\section{Two-beam contrast and the ideal attenuated-mask transmission}

A dipole source can send two diffraction orders of a line grating through the projection lens. The contrast of the image then depends on the ratio of the two order amplitudes, and the transmission of the mask lines sets that ratio. This section derives the contrast as a function of the line transmission, finds the transmission that makes it equal to one, and evaluates the result for a binary chrome mask.

\subsection{Premises and conventions}

All lateral coordinates are given at wafer scale: mask coordinates are divided by the reduction ratio of the lens, and the axes are oriented so that the ideal image is upright. The lines run along $y$, and the pattern repeats along $x$ with period $p$. A plane wave of spatial frequency $f$ has the lateral dependence $e^{2\pi i f x}$. The vacuum wavelength is $\lambda$, and the numerical aperture on the wafer side is $\mathrm{NA}$. The derivation uses five premises.

\begin{enumerate}
\item The mask is thin. It multiplies the incident field by a transmission function $m(x)$ that does not depend on the angle of incidence.
\item Lines and spaces have the equal width $p/2$. The spaces have amplitude transmission $1$. The lines have amplitude transmission $-t$ with $0\le t\le 1$, where the minus sign expresses a phase shift of $\pi$. The intensity transmission of the lines is $T=t^2$. A binary mask has $t=0$.
\item The source consists of two mutually incoherent point poles at the spatial frequencies
\begin{equation}
f_s=\mp\frac{1}{2p}.
\label{eq:poles}
\end{equation}
\item The light is polarized along $y$, and the mask and lens preserve this polarization. The wavevectors of all orders lie in the $xz$ plane, so the fields of all orders are parallel to one another and add as scalars.
\item The lens transmits the frequencies $|f|\le \mathrm{NA}/\lambda$ and blocks all others. Within this range it multiplies each plane wave by a pupil function $P(f)$ that is nonzero and even, $P(-f)=P(f)$.
\end{enumerate}

The last premise admits a focus error. In a wafer-side medium of refractive index $n_w$, a displacement $z$ along the axis multiplies a plane wave by $\exp\!\left(2\pi i z\sqrt{n_w^2/\lambda^2-f^2}\right)$. This factor is even in $f$ and can be included in $P(f)$.

\subsection{Diffraction orders of the mask}

Place the origin at the centre of a space. Over one period,
\begin{equation}
m(x)=
\begin{cases}
1, & |x|<p/4,\\
-t, & p/4<|x|<p/2 .
\end{cases}
\end{equation}
The Fourier expansion and its coefficients are
\begin{equation}
m(x)=\sum_{n=-\infty}^{\infty}a_n e^{2\pi i n x/p},
\qquad
a_n=\frac1p\int_{-p/2}^{p/2}m(x)\,e^{-2\pi i n x/p}\,dx .
\end{equation}

Let $m_B(x)$ be the transmission of the binary mask, equal to $1$ in the spaces and $0$ on the lines. Then
\begin{equation}
m(x)=(1+t)\,m_B(x)-t ,
\label{eq:decomp}
\end{equation}
because the right side equals $1$ where $m_B=1$ and $-t$ where $m_B=0$. The binary mask has the coefficients
\begin{equation}
b_0=\frac1p\int_{-p/4}^{p/4}dx=\frac12,
\qquad
b_n=\frac1p\int_{-p/4}^{p/4}\cos\frac{2\pi n x}{p}\,dx
=\frac{\sin(n\pi/2)}{n\pi}\quad(n\ne0).
\end{equation}
The sine part of the exponential has dropped out because $m_B$ is even. The constant $-t$ in \eqref{eq:decomp} contributes to order zero alone, since the integral of $e^{-2\pi i n x/p}$ over a period vanishes for every nonzero integer $n$. Hence
\begin{equation}
a_0=\frac{1+t}{2}-t=\frac{1-t}{2},
\qquad
a_n=(1+t)\,\frac{\sin(n\pi/2)}{n\pi}\quad(n\neq0),
\end{equation}
and in particular
\begin{equation}
a_1=a_{-1}=\frac{1+t}{\pi}.
\label{eq:a1}
\end{equation}
Raising $t$ lowers the zero order and raises the first orders. Both $a_0$ and $a_1$ are real, with $a_0\ge0$ and $a_1>0$ on $0\le t\le1$.

\subsection{Selection of two orders}

Consider the pole at $f_s=-1/(2p)$. The mask multiplies its plane wave by $m(x)$, so order $n$ leaves the mask with the frequency
\begin{equation}
f_n=f_s+\frac np=\frac{n-\tfrac12}{p}.
\end{equation}
Orders $0$ and $1$ have the frequencies $-1/(2p)$ and $+1/(2p)$. The next frequencies, $-3/(2p)$ and $+3/(2p)$, belong to orders $-1$ and $2$. The lens therefore passes orders $0$ and $1$ and blocks all others if
\begin{equation}
\frac{1}{2p}\le\frac{\mathrm{NA}}{\lambda}<\frac{3}{2p},
\qquad\text{that is,}\qquad
\frac{\lambda}{2\,\mathrm{NA}}\le p<\frac{3\lambda}{2\,\mathrm{NA}} .
\label{eq:range}
\end{equation}
This condition is assumed from here on. In units of the pupil radius, the poles lie at the distance
\begin{equation}
\sigma_c=\frac{|f_s|}{\mathrm{NA}/\lambda}=\frac{\lambda}{2p\,\mathrm{NA}}
\label{eq:sigma}
\end{equation}
from the axis, and \eqref{eq:range} ensures $\sigma_c\le1$.

\subsection{The two-beam image}

For unit incident amplitude, the pole at $-1/(2p)$ produces the image field
\begin{equation}
E_-(x)=P\!\left(\frac1{2p}\right)
\left[a_0e^{-i\pi x/p}+a_1e^{i\pi x/p}\right].
\label{eq:field}
\end{equation}
The pupil function has been taken outside the bracket because it is even and the two frequencies differ in sign alone. A fully clear mask, $m(x)=1$, has the single order $a_0=1$ and gives the intensity $|P(1/2p)|^2$. Dividing by this clear-field intensity leaves
\begin{align}
I(x)&=\left|a_0e^{-i\pi x/p}+a_1e^{i\pi x/p}\right|^2\nonumber\\
&=a_0^2+a_1^2+a_0a_1\left(e^{2\pi i x/p}+e^{-2\pi i x/p}\right)\nonumber\\
&=a_0^2+a_1^2+2a_0a_1\cos\frac{2\pi x}{p}.
\label{eq:image}
\end{align}

For the pole at $+1/(2p)$, the two transmitted orders are $0$ and $-1$, at the frequencies $+1/(2p)$ and $-1/(2p)$. Since $a_{-1}=a_1$, the field follows from \eqref{eq:field} by replacing $x$ with $-x$ in the bracket. The intensity \eqref{eq:image} is even in $x$ and is therefore unchanged. The poles are mutually incoherent, so their intensities add. If they carry the fractions $w$ and $1-w$ of the source power, the sum is $wI(x)+(1-w)I(x)=I(x)$. The dipole gives the same normalized image as either pole.

\subsection{Contrast}

The contrast is defined by
\begin{equation}
C=\frac{I_{\max}-I_{\min}}{I_{\max}+I_{\min}} .
\end{equation}
Because $a_0a_1\ge0$, the maximum lies at the centre of a space, $x=0$, and the minimum at the centre of a line, $x=p/2$:
\begin{equation}
I_{\max}=(a_0+a_1)^2,\qquad I_{\min}=(a_0-a_1)^2 .
\label{eq:extrema}
\end{equation}
Their difference is $4a_0a_1$ and their sum is $2(a_0^2+a_1^2)$. Thus
\begin{equation}
C=\frac{2a_0a_1}{a_0^2+a_1^2}.
\label{eq:contrast}
\end{equation}
Inserting the order amplitudes and multiplying numerator and denominator by $4\pi^2$ gives
\begin{equation}
C(t)=\frac{4\pi(1-t^2)}{\pi^2(1-t)^2+4(1+t)^2}.
\label{eq:Ct}
\end{equation}

\subsection{The ideal transmission}

Subtracting \eqref{eq:contrast} from one yields
\begin{equation}
1-C=\frac{(a_0-a_1)^2}{a_0^2+a_1^2}\ge0 .
\end{equation}
The contrast therefore cannot exceed one, and it equals one if and only if $a_0=a_1$. This condition reads
\begin{equation}
\frac{1-t}{2}=\frac{1+t}{\pi}
\quad\Longrightarrow\quad
\pi-\pi t=2+2t
\quad\Longrightarrow\quad
t_*=\frac{\pi-2}{\pi+2}.
\label{eq:topt}
\end{equation}
The equation is linear in $t$, so the solution is unique, and it lies between $0$ and $1$. Its value is $t_*=0.222$. The corresponding intensity transmission is
\begin{equation}
T_*=t_*^2=\left(\frac{\pi-2}{\pi+2}\right)^2,
\end{equation}
or 4.93\%. At this transmission the two beams have the common amplitude $a_0=a_1=2/(\pi+2)$ and cancel completely at the centre of each line.

\subsection{Contrast away from the optimum}

For $0\le t<1$, define the amplitude ratio
\begin{equation}
r=\frac{a_0}{a_1}=\frac{\pi}{2}\,\frac{1-t}{1+t}.
\end{equation}
Equation \eqref{eq:contrast} becomes $C=2/(r+r^{-1})=1/\cosh(\ln r)$. Since $\ln[(1+t)/(1-t)]=2\,\mathrm{artanh}\,t$ and $\cosh$ is even,
\begin{equation}
C(t)=\frac{1}{\cosh u(t)},\qquad
u(t)=2\,\mathrm{artanh}\,t-\ln\frac{\pi}{2}.
\label{eq:sech}
\end{equation}
The function $u(t)$ increases with $t$ and vanishes at $t_*$. The contrast consequently rises from $t=0$ to $t_*$ and falls beyond $t_*$. It tends to zero as $t\to1$, in agreement with $a_0=0$ at $t=1$.

The curvature at the maximum follows from $1/\cosh u=1-u^2/2+O(u^4)$. The derivative of $u$ is $2/(1-t^2)$, and \eqref{eq:topt} gives
\begin{equation}
1-t_*^2=\frac{(\pi+2)^2-(\pi-2)^2}{(\pi+2)^2}=\frac{8\pi}{(\pi+2)^2}.
\end{equation}
Hence $u'(t_*)=(\pi+2)^2/(4\pi)$, and
\begin{equation}
C(t)=1-\frac{(\pi+2)^4}{32\pi^2}(t-t_*)^2+O\!\left((t-t_*)^3\right).
\end{equation}
The contrast loss is of second order in an error of the line amplitude.

Equation \eqref{eq:sech} also identifies the attenuated mask that has the same contrast as the binary mask. At $t=0$ the argument is $u=-\ln(\pi/2)$. The opposite value, $u=+\ln(\pi/2)$, gives the same $C$ and occurs at
\begin{equation}
t_c=\tanh\!\left(\ln\frac{\pi}{2}\right)=\frac{\pi^2-4}{\pi^2+4}.
\label{eq:tc}
\end{equation}
Every amplitude in the interval $0<t<t_c$ has a smaller $|u|$ and so gives a higher contrast than the binary mask. In intensity transmission, the interval ends at 17.9\%.

The plot below shows the two-beam contrast $C(t)$ of \eqref{eq:Ct} for lines and spaces of equal width, with the contrast of the binary mask as a horizontal line. The curve rises from 0.906 at $t=0$ to one at $t_*=0.222$, returns to the binary value at $t_c=0.423$ and falls to zero at $t=1$.

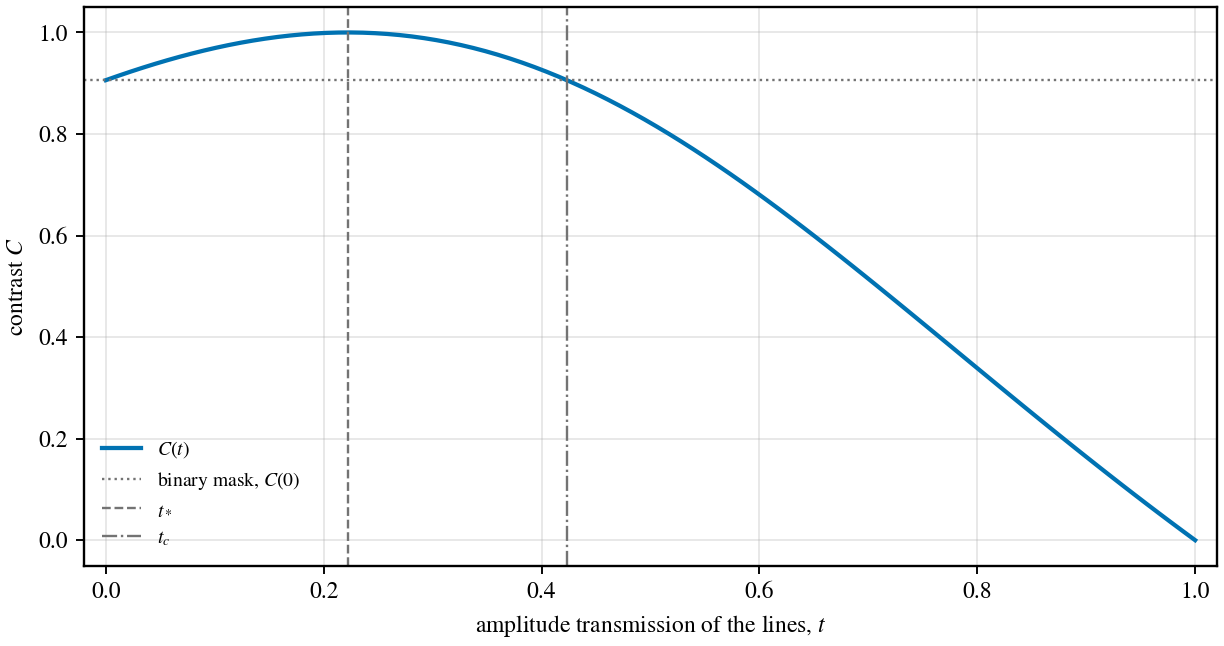

\subsection{Residual light and edge slope}

The extrema \eqref{eq:extrema} contain the amplitude combinations
\begin{equation}
a_0-a_1=\frac{(\pi-2)-t(\pi+2)}{2\pi},
\qquad
a_0+a_1=\frac{(\pi+2)-t(\pi-2)}{2\pi}.
\end{equation}
Dividing both by $(\pi+2)/(2\pi)$ and forming their ratio gives
\begin{equation}
\frac{I_{\min}}{I_{\max}}=\left(\frac{t_*-t}{1-t_*t}\right)^2 .
\label{eq:residual}
\end{equation}
For a binary mask this ratio is $t_*^2=T_*$. The ideal intensity transmission of the attenuated mask thus equals the ratio of dark to bright intensity left by the binary mask.

The normalized log-slope of the image at a line edge is also governed by $C$. At $x=p/4$ the cosine in \eqref{eq:image} vanishes, so the edge intensity is
\begin{equation}
I_e=a_0^2+a_1^2 .
\end{equation}
The derivative there is $I'(p/4)=-4\pi a_0a_1/p$. The normalized image log-slope, defined with the line width $p/2$, is
\begin{equation}
\mathrm{NILS}=\frac p2\left|\frac{I'(p/4)}{I(p/4)}\right|
=\frac{2\pi a_0a_1}{a_0^2+a_1^2}=\pi C .
\label{eq:nils}
\end{equation}
The transmission $t_*$ therefore maximizes the edge log-slope as well as the contrast, and the maximum log-slope is $\pi$.

\subsection{Numerical illustration: binary chrome mask with an ArF dipole}

Take a given ArF laser wavelength $\lambda=193$ nm, a numerical aperture $\mathrm{NA}=0.93$ and a period $p=130$ nm, so that lines and spaces are each 65 nm wide. The chrome lines are modelled as opaque, $t=0$.

Condition \eqref{eq:range} requires a period from 104 nm up to, but not including, 311 nm. The chosen period satisfies it. By \eqref{eq:sigma}, the two poles lie at $\sigma_c=0.798$.

The order amplitudes are $a_0=1/2$ and $a_1=1/\pi=0.318$, so the zero order is the stronger beam. Equation \eqref{eq:extrema} gives the intensities relative to the clear field,
\begin{equation}
I_{\max}=\left(\frac12+\frac1\pi\right)^2=0.670,
\qquad
I_{\min}=\left(\frac12-\frac1\pi\right)^2=0.0330,
\end{equation}
and \eqref{eq:Ct} gives the contrast
\begin{equation}
C(0)=\frac{4\pi}{\pi^2+4}=0.906.
\end{equation}
The line centres retain 4.93\% of the peak intensity, which is the ratio predicted by \eqref{eq:residual}. The edge log-slope \eqref{eq:nils} is 2.85. Under the same premises, replacing the opaque lines by lines of amplitude transmission $-t_*$ would raise the contrast from 0.906 to 1 and the edge log-slope from 2.85 to $\pi$.